Noise and contrast limit of a logarithmic pixel

Lecturer: Your attempt is wrong: it gives half the true variance. Set it out and we will find the line.

Student: Photoelectrons reach the node independently at mean rate r and leave over a barrier. Let n be the electron count above the balance point, q > 0 the elementary charge and C a constant node capacitance. One extra electron raises the electron energy at the node by q²/C. With slope factor m, the overflow rate is r exp(n/M), where M = mkTC/q². No electrons return from the drain. For |n| ≪ M the rate is r(1 + n/M), so ⟨n⟩ = 0 in the steady state.

WRONG ATTEMPT
(1) Each arrival changes n² by 2n + 1, so arrivals add r to d⟨n²⟩/dt.
(2) Overflow is a smooth drain and adds −2⟨n r(1 + n/M)⟩ = −2r⟨n²⟩/M.
(3) The steady state gives ⟨n²⟩ = M/2. [wrong]
(4) A relative intensity change δ shifts n by M ln(1 + δ) ≈ Mδ. Setting this equal to the rms noise gives δ = 1/√(2M). [wrong]

Lecturer: Test it in the dark, in thermal equilibrium, with m = 1. The drain now returns electrons at a constant rate r₀, and overflow leaves at r₀ exp(n/M). Your lines give M/2 again. But equipartition requires ⟨q²n²/(2C)⟩ = kT/2, so ⟨n²⟩ = kTC/q² = M.

Student: An illuminated pixel isn't in equilibrium.

Lecturer: It needn't be. Your lines use a constant random arrival rate and an equal mean exponential overflow. The dark node has both, so the method itself fails there. The faulty line is (2).

Student: But overflow follows the photocurrent. Counting its noise would count the same noise twice.

Lecturer: Its mean rate follows n, and that is your restoring term. At a given n, the moment of each crossing is still random. A departure takes n to n − 1 and changes n² by −2n + 1. You dropped the +1.

Student: Then overflow adds

⟨r(1 + n/M)(1 − 2n)⟩ = r − 2r⟨n²⟩/M,

and with the arrivals

d⟨n²⟩/dt = 2r − 2r⟨n²⟩/M.

The steady state gives ⟨n²⟩ = M = mkTC/q². Shouldn't brighter light be noisier?

Lecturer: Doubling r doubles both terms, so r cancels. Line (4) stands once it has the right noise: Mδ = √M, hence

δ = 1/√M = √(q²/(mkTC)).

This is the change whose settled shift equals the rms noise of one instantaneous reading, with no readout noise included.

Student: How far off was I for a cooled pixel at 200 K with a 10 fF node?

Lecturer: Take an assumed m = 1.2 for this model pixel.

Variance: correct 1290 electrons², yours 645 electrons².
Rms noise: correct 35.9 electrons, yours 25.4 electrons.
Contrast limit: correct 2.78 %, yours 1.97 %.

Your variance is low by a factor of 2. Your noise and contrast limit are low by a factor of √2, which is 29.3 % of the correct values.

The plot below shows both contrast limits against the node capacitance, with the temperature held at 200 K and m at 1.2; the vertical line marks your 10 fF node. Both limits fall as C grows, but yours stays below the correct one by the same factor √2 throughout, so no choice of capacitance would have hidden the missing overflow noise.

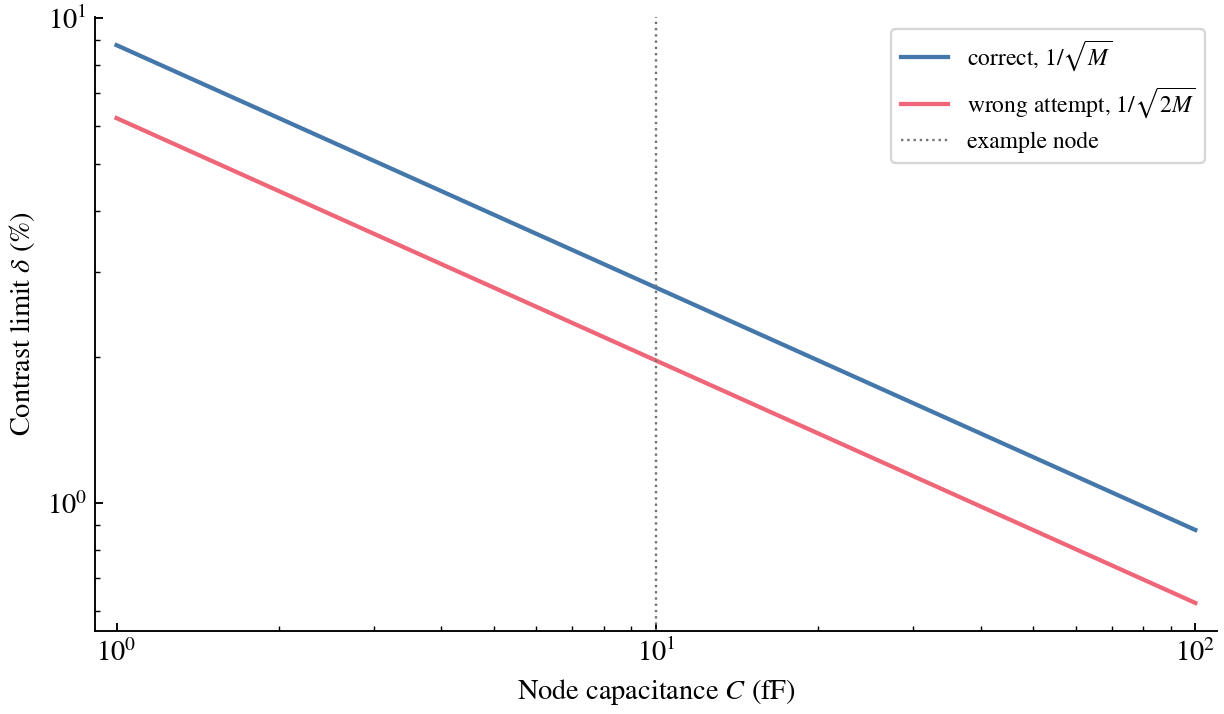

